Dear colleague,

For your fused silica spheres in epoxy underfill I take the smallest model that yields Maxwell's formula: one sphere in one shell of matrix, described by three amplitudes. With spheres of conductivity $k_p$ at volume fraction $f$ in a matrix of conductivity $k_m$, the formula reads

$$\frac{k_{\rm eff}}{k_m}=\frac{k_p+2k_m+2f(k_p-k_m)}{k_p+2k_m-f(k_p-k_m)}=\frac{1+2\beta f}{1-\beta f},\qquad \beta=\frac{k_p-k_m}{k_p+2k_m}. \tag{1}$$

The general statement is that (1) describes a dilute suspension of non-interacting spheres. The model obeys it at every $f$ between 0 and 1, and comparing the two will show you which part of the formula comes from dilution and which from the geometry.

## One sphere in one shell

Heat flows steadily by Fourier's law, $\mathbf q=-k\nabla T$, without sources. Each phase is homogeneous and isotropic, with a positive conductivity that does not depend on temperature, so that $-1/2<\beta<1$. The contact between the phases is perfect, meaning that the temperature and the normal heat flux are continuous across it.

The filler occupies $r<a$ and the matrix the concentric shell $a<r<b$. I call the whole ball the cell; its volume is $V=4\pi b^3/3$ and its filler fraction is $f=a^3/b^3$. Let $\theta$ be the angle from the $z$ axis, and measure $T$ from the mean temperature of the outer surface. On that surface I impose

$$T=Gz=Gb\cos\theta .$$

By the divergence theorem the volume average of $\nabla T$ is fixed by these surface values and equals $G\hat{\mathbf z}$. With angle brackets for the average over the cell, I define the effective conductivity by

$$\langle q_z\rangle=-k_{\rm eff}\,G. \tag{2}$$

In each phase $T$ obeys Laplace's equation. The harmonic functions proportional to $\cos\theta$ are the uniform gradient $r\cos\theta$ and the dipole $\cos\theta/r^2$. The dipole is singular at the centre, so I write

$$T=\begin{cases}A\,r\cos\theta, & r<a,\\[4pt] \left(B\,r+C\,\dfrac{a^3}{r^2}\right)\cos\theta, & a<r<b.\end{cases} \tag{3}$$

All three amplitudes have the dimension of a temperature gradient. Continuity of temperature at $r=a$ gives $A=B+C$. Continuity of the radial flux there gives $k_pA=k_m(B-2C)$. The imposed temperature at $r=b$ gives $B+fC=G$. Together,

$$\begin{pmatrix}1&-1&-1\\ k_p&-k_m&2k_m\\ 0&1&f\end{pmatrix}\begin{pmatrix}A\\B\\C\end{pmatrix}=\begin{pmatrix}0\\0\\G\end{pmatrix}. \tag{4}$$

The determinant is $-D$, where

$$D=k_p+2k_m-f(k_p-k_m)=(1-f)k_p+(2+f)k_m$$

is the first denominator in (1). The second form shows that $D$ is positive, so the system has the solution

$$A=\frac{3k_m}{D}\,G=(1-\beta)B,\qquad B=\frac{G}{1-\beta f},\qquad C=-\beta B. \tag{5}$$

No further basis function can enter. The difference $u$ of two solutions vanishes at $r=b$ and obeys the same contact conditions, so the divergence theorem gives $\int k|\nabla u|^2\,dV=0$, and hence $u=0$.

## The conductivity of the cell

In the filler $\partial_zT=A$. In the shell

$$\partial_zT=B+C\,\frac{a^3}{r^3}\,(1-3\cos^2\theta),$$

and the dipole term averages to zero over every concentric spherical surface. Thus $B$ is the mean gradient in the matrix, and definition (2) becomes

$$k_{\rm eff}\,G=fk_pA+(1-f)k_mB .$$

Inserting (5),

$$k_{\rm eff}=k_m\,\frac{3fk_p+(1-f)(k_p+2k_m)}{D}=k_m\,\frac{P}{D},\qquad P=k_p+2k_m+2f(k_p-k_m). \tag{6}$$

This is (1), obtained without an expansion in $f$. It gives $k_m$ at $f=0$ and $k_p$ at $f=1$, and it depends on the two radii through their ratio alone. At the outer surface the same amplitudes give

$$k_m\,\partial_rT\big|_{r=b}=k_m(B-2fC)\cos\theta=k_{\rm eff}\,G\cos\theta. \tag{7}$$

The cell therefore has, point by point, the surface temperature and surface flux of a homogeneous ball of conductivity $k_{\rm eff}$ in the gradient $G$.

Differentiating (6) at fixed $f$ and $k_m$,

$$\frac{\partial k_{\rm eff}}{\partial k_p}=\frac{9fk_m^2}{D^2}>0. \tag{8}$$

The conductivity thus rises monotonically between the limits for an insulating and for a perfectly conducting filler:

$$\frac{k_{\rm eff}}{k_m}\to\frac{2(1-f)}{2+f}\quad(k_p\to0),\qquad \frac{k_{\rm eff}}{k_m}\to\frac{1+2f}{1-f}\quad(k_p\to\infty). \tag{9}$$

In the second limit $A\to0$. The sphere is isothermal, the whole temperature drop lies in the shell, and the matrix sets a ceiling that no choice of filler in this cell exceeds.

## The same result from one amplitude

Dirichlet's principle reduces the three unknowns to one. Among continuous fields with the imposed surface values, the true field minimises $W=\langle k|\nabla T|^2\rangle$. By the divergence theorem and (7), the minimum is $k_{\rm eff}G^2$.

Keep the form (3) and the two temperature conditions, drop the flux condition, and let the gradient in the filler be a free number $X$. Then $B=(G-fX)/(1-f)$ and $C=(X-G)/(1-f)$. The squared gradient of $a^3\cos\theta/r^2$ is $a^6(1+3\cos^2\theta)/r^6$, whose integral over the shell is $2f(1-f)V$. The cross term between the dipole and the uniform gradient vanishes on angular integration. Hence

$$W(X)=fk_pX^2+\frac{k_m}{1-f}\left[(G-fX)^2+2f(X-G)^2\right]=k_{\rm eff}G^2+\frac{fD}{1-f}\,(X-A)^2,$$

with $A$ as in (5). The minimum lies at $X=A$ and returns (6). The choice $X=G$ makes the gradient uniform throughout the cell and gives the volume-weighted mean of the conductivities. The difference between the two is

$$fk_p+(1-f)k_m-k_{\rm eff}=\frac{f(1-f)(k_p-k_m)^2}{D}. \tag{10}$$

If you average the conductivities by volume, you overestimate the cell's conductivity by this amount.

## From the cell to a layer

Take a slab of thickness $L$ and uniform conductivity $k_{\rm eff}$ between two isothermal plates, so that its gradient $G$ is uniform. Cut out a ball anywhere inside it and insert a cell of the same radius with filler fraction $f$. By (7) both temperature and flux match on the cut, so the field outside is unchanged, and so is the heat passing between the plates.

The replacement can be repeated in the material that remains, with smaller cells of the same $f$. By Vitali's covering theorem, non-overlapping balls of decreasing size exhaust the volume of the slab. The limit is a composite of filler and matrix alone, with spheres of many sizes at total fraction $f$, each inside its own shell. Its resistance per unit area is $L/k_{\rm eff}$, as it was at every stage. This is the layer for which I give you numbers.

## Numbers

I assume $k_m$ = 0.2 W/(m K) to stand for the epoxy, $k_p$ = 1.4 W/(m K) to stand for the silica, and a sphere radius $a$ = 1 µm for the single cell. These are round parameters of a model, and the results below belong to that model. They give $\beta$ = 0.667.

At $f$ = 0.3 the cell radius is $b$ = 1.49 µm, and the amplitudes are $A/G$ = 0.417, $B/G$ = 1.25 and $C/G$ = −0.833. The gradient in the filler is below the cell average, and the mean gradient in the matrix is above it. The conductivity is $k_{\rm eff}$ = 0.350 W/(m K), which is 1.75 times that of the matrix. The volume-weighted mean would be 0.560 W/(m K).

Let a layer of thickness $L$ = 30 µm carry a heat flux $q$ = 10 W/cm². Its temperature drop is $qL/k_{\rm eff}$, which is 15 K without filler and 8.57 K with it. A perfectly conducting filler at the same fraction would leave 6.56 K, by (9).

If you infer the filler conductivity from a reading of $k_{\rm eff}$, with $k_m$ and $f$ known, the relevant sensitivity follows from (6) and (8):

$$\frac{\partial\ln k_{\rm eff}}{\partial\ln k_p}=\frac{9fk_pk_m}{PD}.$$

Here it equals 0.208. To first order in the errors, an error of 2 percent in $k_{\rm eff}$ becomes 9.6 percent in $k_p$.

## Comparison with the dilute suspension

Letting $b\to\infty$ at fixed $a$ in (5) gives a lone sphere in an unbounded matrix. It adds the dipole $-\beta Ga^3\cos\theta/r^2$ to the applied field $Gz$.

Now place $N$ such spheres inside a spherical region of radius $r_s$ in the unbounded matrix, so that $f=Na^3/r_s^3$. Take them to be non-interacting, which means that each responds to the applied gradient $G$ alone. Far away their dipoles add to $-N\beta Ga^3\cos\theta/r^2$. A homogeneous ball of radius $r_s$ and conductivity $k_{\rm eff}$ gives the same far field if

$$\frac{k_{\rm eff}-k_m}{k_{\rm eff}+2k_m}=\beta f. \tag{11}$$

Solving for $k_{\rm eff}$ gives (1) again. The cell is the case $N=1$, $r_s=b$, in which there is no neighbour to leave out.

For $N>1$ the premise does leave something out. A neighbour at distance $d$ contributes a gradient of magnitude at most $2|\beta G|a^3/d^3$. At the spacing defined by $f=4\pi a^3/(3d^3)$, this is the fraction $3|\beta|f/(2\pi)$ of the applied gradient. The premise thus discards a disturbance of relative order $f$ in an effect that is itself of order $f$. What it establishes for a dilute suspension is the first-order law

$$k_1=k_m(1+3\beta f). \tag{12}$$

The cell shows where the higher powers in (1) come from. Using $G=fA+(1-f)B$ and $(k_p-k_m)(1-\beta)=3\beta k_m$, its conductivity can be written

$$\frac{k_{\rm eff}}{k_m}=1+3\beta f\,\frac{B}{G}=1+3\beta f+\frac{3\beta^2f^2}{1-\beta f}.$$

The sphere responds to the mean matrix gradient $B$, and replacing $B$ by $G$ gives (12). The first-order law falls short of the cell value by the fraction

$$\delta=\frac{k_{\rm eff}-k_1}{k_{\rm eff}}=\frac{3\beta^2f^2}{1+2\beta f}.$$

With the assumed conductivities:

| $f$ | First order, $k_1/k_m$ | Cell, $k_{\rm eff}/k_m$ | $\delta$ in percent | Ceiling, $(1+2f)/(1-f)$ |
|---|---|---|---|---|
| 0.05 | 1.100 | 1.103 | 0.312 | 1.158 |
| 0.15 | 1.300 | 1.333 | 2.50 | 1.529 |
| 0.3 | 1.600 | 1.750 | 8.57 | 2.286 |
| 0.5 | 2.000 | 2.500 | 20 | 4.000 |

For $\beta>0$ the shortfall grows with $f$ and reaches a chosen value $\varepsilon$ at $f=(\varepsilon+\sqrt{\varepsilon^2+3\varepsilon})/(3\beta)$. If you resolve 1 percent, the two laws differ by less than your resolution below $f$ = 0.0917.

The filler fraction $f$ varies in the figure, which compares the cell with the first-order law (12) at fixed $k_p/k_m$ = 7.0 and with the ceiling (9) for a perfectly conducting filler. The first-order law is the tangent to the cell's curve at $f=0$; it falls short by 1 percent at the marked fraction and by more beyond it, as the mean matrix gradient $B$ rises further above $G$. The cell's curve bends upward but stays below the ceiling.

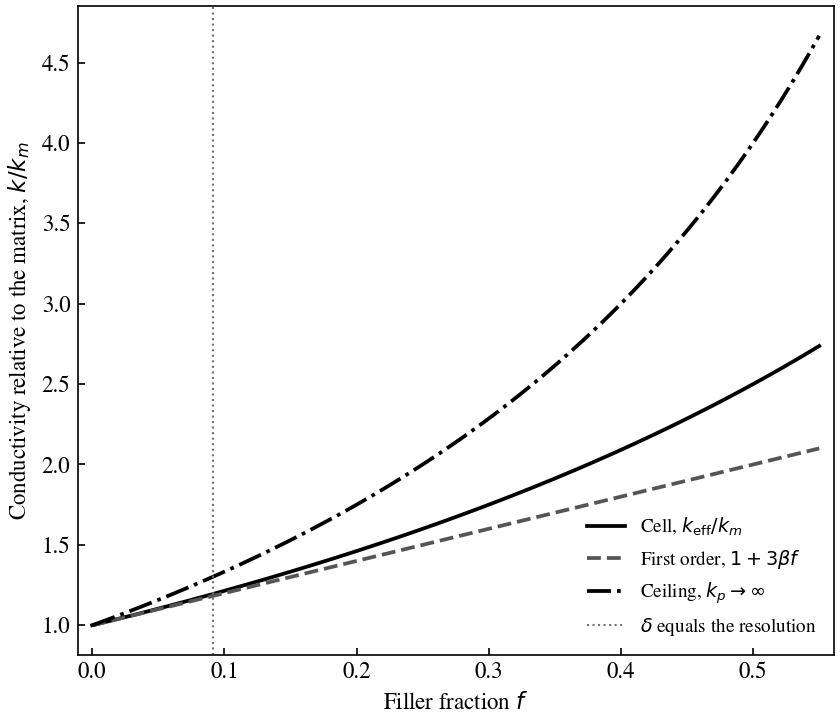

## Reading a measurement against the formula

For other arrangements of the phases, the Hashin–Shtrikman theorem applies. It states that a statistically homogeneous, macroscopically isotropic mixture of two isotropic phases in perfect contact, with $k_p>k_m$, has a conductivity $k$ within

$$k_m+\frac{f}{\dfrac{1}{k_p-k_m}+\dfrac{1-f}{3k_m}}\;\le\;k\;\le\;k_p+\frac{1-f}{\dfrac{1}{k_m-k_p}+\dfrac{f}{3k_p}}.$$

The left side, brought over a common denominator, is (6). The right side is the same cell with the phases exchanged, matrix inside and filler outside. At $f$ = 0.3 the interval runs from 0.350 to 0.481 W/(m K). A reading above (1) but inside this interval is compatible with the theorem. A reading below (1) contradicts one of its premises, or the values of $k_m$, $k_p$ and $f$ that you entered.

The premise of perfect contact can be relaxed within the same three amplitudes. Give the interface a resistance per unit area $R_c$, so that the flux stays continuous while $T(a^-)-T(a^+)=R_c\,q_r$. The first row of (4) becomes $A(1+R_ck_p/a)=B+C$. In terms of $A'=A(1+R_ck_p/a)$ the system is (4) again, with $k_p$ replaced by

$$k_p'=\frac{k_p}{1+R_ck_p/a}.$$

The conductivity of the single cell, read from its surface flux as in (7), is then (1) with $k_p'$ in place of $k_p$, and by (8) it lies below the value for perfect contact. An assumed $R_c$ = 0.1 mm² K/W gives $k_p'$ = 1.23 W/(m K) and $k_{\rm eff}$ = 0.340 W/(m K) for the cell above.

The size of the sphere now matters. For $k_p>k_m$, the condition $k_p'=k_m$ defines the radius

$$a_c=\frac{R_c\,k_mk_p}{k_p-k_m},$$

which is 23.3 nm in the model. At any filler fraction, a sphere larger than $a_c$ raises the conductivity of its cell above $k_m$, and a smaller one lowers it.